# Radical attenuation by weakly reactive via walls

**Set-up.** A straight cylindrical via of diameter $d$ and depth $z$ is fed at its mouth with F radicals. The walls carry a fluorocarbon coating. Radicals cross the via without meeting gas molecules, and a surface that doesn't consume them re-emits them by the cosine law.

- $s$ is the loss probability per wall strike, $S$ the loss probability per floor strike.
- $v$ is the mean speed, the same throughout the via.
- $y$ is the height above the floor, so the floor is $y=0$ and the mouth is $y=z$.
- $n_F$ and $n_M$ are the radical densities at floor and mouth.

I work at leading order in the limit $s\to0$, $S\to0$, $z/d\to\infty$, with $f$ and $Sz/d$ held fixed. The claim is

$$\frac{n_F}{n_M}=\frac{1}{\cosh f+B\sinh f},\qquad f=\frac{z}{d}\sqrt{3s},\qquad B=\frac{\sqrt3\,S}{4\sqrt s}.$$

Since $B=3S(z/d)/(4f)$, $B$ also stays fixed in this limit.

## Route 1: diffusion with a sink

I treat the radicals as a gas that diffuses along the axis with the Knudsen diffusivity $D=dv/3$. The density $n(y)$ is uniform over each cross-section.

**Balance in a slice.** The flux striking a surface is $nv/4$, and a fraction $s$ of it is lost at the wall. The via has wall area $\pi d$ and volume $\pi d^2/4$ per unit length, hence a wall area of $4/d$ per unit volume. The loss per unit volume is therefore

$$\frac4d\cdot s\,\frac{nv}{4}=\frac{sv}{d}\,n .$$

In steady state diffusion supplies this loss:

$$\frac{dv}{3}\,n''=\frac{sv}{d}\,n\quad\Rightarrow\quad n''=\kappa^2n,\qquad \kappa=\frac{\sqrt{3s}}{d}.$$

**Floor condition.** The downward flux is $Dn'$, because $y$ points up. At the floor it equals the consumption there:

$$\frac{dv}{3}\,n'(0)=\frac{Sv}{4}\,n_F\quad\Rightarrow\quad n'(0)=\frac{3S}{4d}\,n_F .$$

**Solution.** The general solution with $n(0)=n_F$ is $n=n_F[\cosh\kappa y+B\sinh\kappa y]$. Its slope at the floor is $\kappa Bn_F$, so

$$B=\frac{3S}{4d\kappa}=\frac{3S}{4\sqrt{3s}}=\frac{\sqrt3\,S}{4\sqrt s}.$$

At $y=z$ the argument is $\kappa z=f$. Setting $n(z)=n_M$ and inverting gives the claimed ratio.

**Three special cases.**

- For $S=0$ the ratio is $1/\cosh f$.
- For $s\to0$ at fixed $S$ and $z/d$, $B\sinh f\to 3Sz/(4d)$, and the ratio becomes $1/[1+3Sz/(4d)]$.
- For $B=1$, that is $S=4\sqrt{s/3}$, the ratio is $e^{-f}$. The floor then continues the decaying exponential of an endless via.

**Where the radicals go.** The flux entering at the mouth is $Dn'(z)=D\kappa n_F(\sinh f+B\cosh f)$. The floor consumes $D\kappa Bn_F$ of it. The floor's share of the net supply is therefore

$$\eta=\frac{B}{\sinh f+B\cosh f}.$$

**Numbers for the coated via.** I take $s$ = 0.001 for the walls and an assumed floor loss probability $S$ = 0.1. These give $B$ = 1.37. The matched floor with $B=1$ would have $S$ = 0.0730. The results belong to this model via.

| $z/d$ | $f$ | $n_F/n_M$ for $S=0$ | $n_F/n_M$ with the assumed $S$ | $\eta$ with the assumed $S$ |
|---|---|---|---|---|
| 10 | 0.548 | 0.867 | 0.515 | 0.635 |
| 20 | 1.10 | 0.602 | 0.287 | 0.380 |
| 40 | 2.19 | 0.221 | 0.0946 | 0.129 |

Both the density ratio and the floor's share fall as the via deepens. The speed $v$ has cancelled, so at fixed $s$ and $S$ neither quantity depends on the radical's mass or on the gas temperature.

The special cases $S=0$ and $s\to0$ each switch off one of the two losses, and the plot compares them with the full density ratio as the via deepens, with $s$ = 0.001 and $S$ = 0.1 wherever that loss is kept. At the shallow end the full ratio lies close to the curve for floor loss alone, but it drops away from it as the wall loss builds up. The two special cases cross at $z/d$ ≈ 36; beyond this depth, wall loss alone depletes the floor more than floor loss alone.

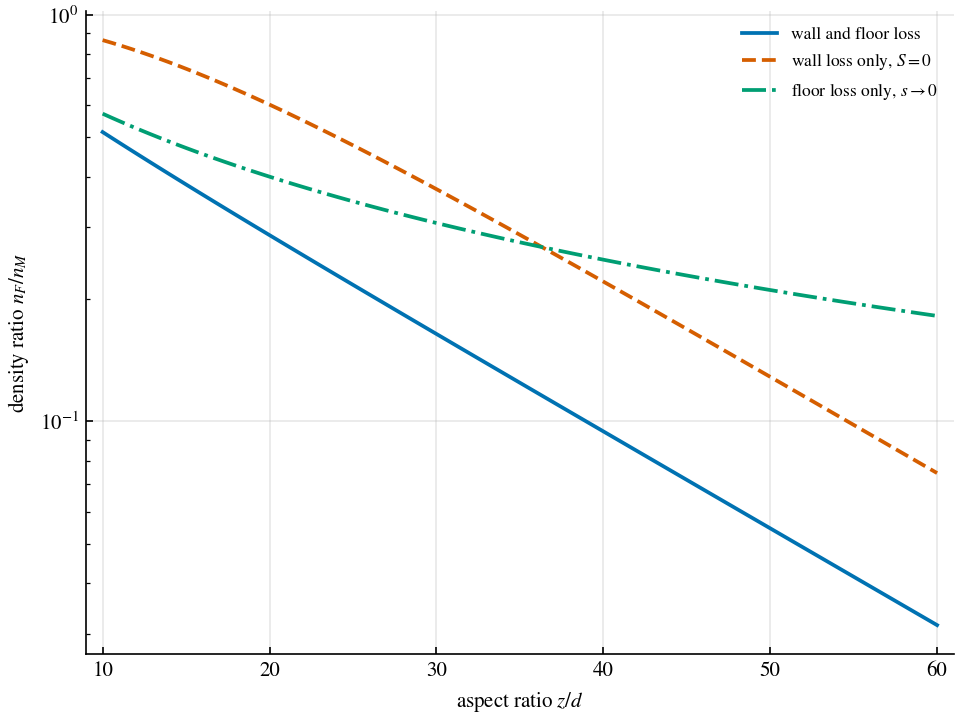

## Route 2: the escape of a single radical

Here I drop the diffusion equation and follow one radical from surface to surface. I first turn the density ratio into an escape probability, then compute that probability from the cosine law.

**Reversing the paths.** I divide the inner surface into small sites $i$ with areas $A_i$ and loss probabilities $\ell_i$. The mouth plane $M$ counts as a further site, where a path ends. Let $K_{ij}$ be the probability that a radical leaving $i$ lands next on $j$. Cosine emission obeys the reciprocity relation

$$A_iK_{ij}=A_jK_{ji}.$$

Let $\Gamma_M$ be the flux entering through the mouth, with a cosine distribution. The path $M\to1\to\dots\to k\to F$ delivers radicals to the floor at the rate

$$\Gamma_MA_MK_{M1}(1-\ell_1)K_{12}\cdots(1-\ell_k)K_{kF}.$$

Applying reciprocity to each hop turns this into

$$\Gamma_MA_FK_{Fk}(1-\ell_k)\cdots K_{21}(1-\ell_1)K_{1M}.$$

Apart from the prefactor $\Gamma_MA_F$, this is the probability that a radical leaving the floor escapes along the reversed path. Intermediate strikes on the floor are included among the sites. Summing over all paths gives $\Gamma_F=\Gamma_Mq_F$. Here $\Gamma_F$ is the flux striking the floor, and $q_F$ is the escape probability of a radical that has just left the floor.

Let $e_i$ be the escape probability of a radical that has just struck $i$, before its loss is decided. Then $e_F=(1-S)q_F$. With $\Gamma=nv/4$ at both ends, the leading order is

$$\frac{n_F}{n_M}=e_F .$$

**Equation for the escape probability.** A struck radical must survive and then escape from its next landing place:

$$e_i=(1-\ell_i)\sum_jK_{ij}e_j,\qquad e_M=1 .$$

Since $\sum_jK_{ij}=1$, this is the same as

$$\sum_jK_{ij}(e_j-e_i)=\frac{\ell_i}{1-\ell_i}\,e_i\simeq\ell_ie_i .$$

I multiply by $A_i$ and sum over all sites below a height $y$. A pair with both members below $y$ contributes twice with opposite signs, by reciprocity, and drops out. What remains are the hops that cross $y$:

$$\sum_{i\ \text{below}}\ \sum_{j\ \text{above}}A_iK_{ij}(e_j-e_i)=\frac{\pi d^2}{4}\,S\,e_F+\pi d\,s\int_0^ye(x)\,dx .$$

**Mean square hop.** Let $\theta$ be the angle between the flight direction and the via axis, and $\varphi$ the angle between its projection on the cross-section and the inward normal. The cosine law gives the probability $\frac1\pi\sin\theta\cos\varphi\,\sin\theta\,d\theta\,d\varphi$. The projected chord is $d\cos\varphi$, so the axial hop is $w=d\cos\varphi\cot\theta$. Hence

$$\langle w^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\varphi\,d\varphi\int_0^\pi\cos^2\theta\,d\theta=\frac{d^2}{\pi}\cdot\frac43\cdot\frac\pi2=\frac{2d^2}{3}.$$

**Counting the crossings.** Let $k(w)$ be the probability density of the axial hop, which is even in $w$. An upward hop of length $w$ crosses $y$ if it starts within a distance $w$ below $y$. I take $e$ to vary smoothly on the scale $z$, so such a hop changes it by $we'(y)$. The left side becomes

$$\pi d\,e'(y)\int_0^\infty w^2k(w)\,dw=\pi d\,e'(y)\,\frac{\langle w^2\rangle}{2}=\frac{\pi d^3}{3}\,e'(y).$$

Because $\langle w^2\rangle$ is finite, hops long enough to reach an end drop out when $y$ and $z-y$ are many diameters. In the limit $d/z\to0$ the end layers shrink to points on the scale $z$, and I carry the relation to both ends:

$$e'(y)=\frac{3S}{4d}\,e_F+\kappa^2\int_0^ye(x)\,dx,\qquad \kappa^2=\frac{3s}{d^2}.$$

**Solving by iteration.** One integration from the floor gives

$$e(y)=e_F\left(1+\frac{3S}{4d}\,y\right)+\kappa^2\int_0^y(y-x)\,e(x)\,dx .$$

I insert the right side into its own integral again and again. Each step uses

$$\int_0^y(y-x)\,x^m\,dx=\frac{y^{m+2}}{(m+1)(m+2)} .$$

After $N$ steps the remainder is at most $(\kappa y)^{2N}/(2N)!$, because $e\le1$, and it tends to zero. The two starting terms grow into two series:

$$e(y)=e_F\left[\sum_{m=0}^\infty\frac{(\kappa y)^{2m}}{(2m)!}+\frac{3S}{4d\kappa}\sum_{m=0}^\infty\frac{(\kappa y)^{2m+1}}{(2m+1)!}\right]=e_F\left[\cosh\kappa y+B\sinh\kappa y\right].$$

A radical at the mouth has escaped, so $e(z)=1$. With $\kappa z=f$,

$$\frac{n_F}{n_M}=e_F=\frac1{\cosh f+B\sinh f}.$$

## What each route assumes

**Both routes** assume a steady state, a straight circular via, free molecular flight and cosine re-emission. The loss probabilities are constants, independent of position and radical flux, and no surface produces radicals. Both use the leading-order limit stated at the start.

**Route 1** also assumes

- Fick's law along the axis with $D=dv/3$,
- a density uniform over the cross-section,
- an incident flux $nv/4$ at the wall and at the floor, undisturbed by the small losses.

**Route 2** also assumes

- a cosine distribution of the radicals entering at the mouth,
- an escape probability that varies smoothly on the scale $z$,
- the relation $\Gamma=nv/4$ at the two ends, to turn fluxes into densities.

Route 2 takes neither Fick's law nor a diffusivity as input. It supplies the diffusivity of Route 1: a radical strikes the wall at the rate $(v/4)(4/d)=v/d$, and a walk with this hop rate has

$$D=\frac12\cdot\frac vd\cdot\frac{2d^2}{3}=\frac{dv}{3}.$$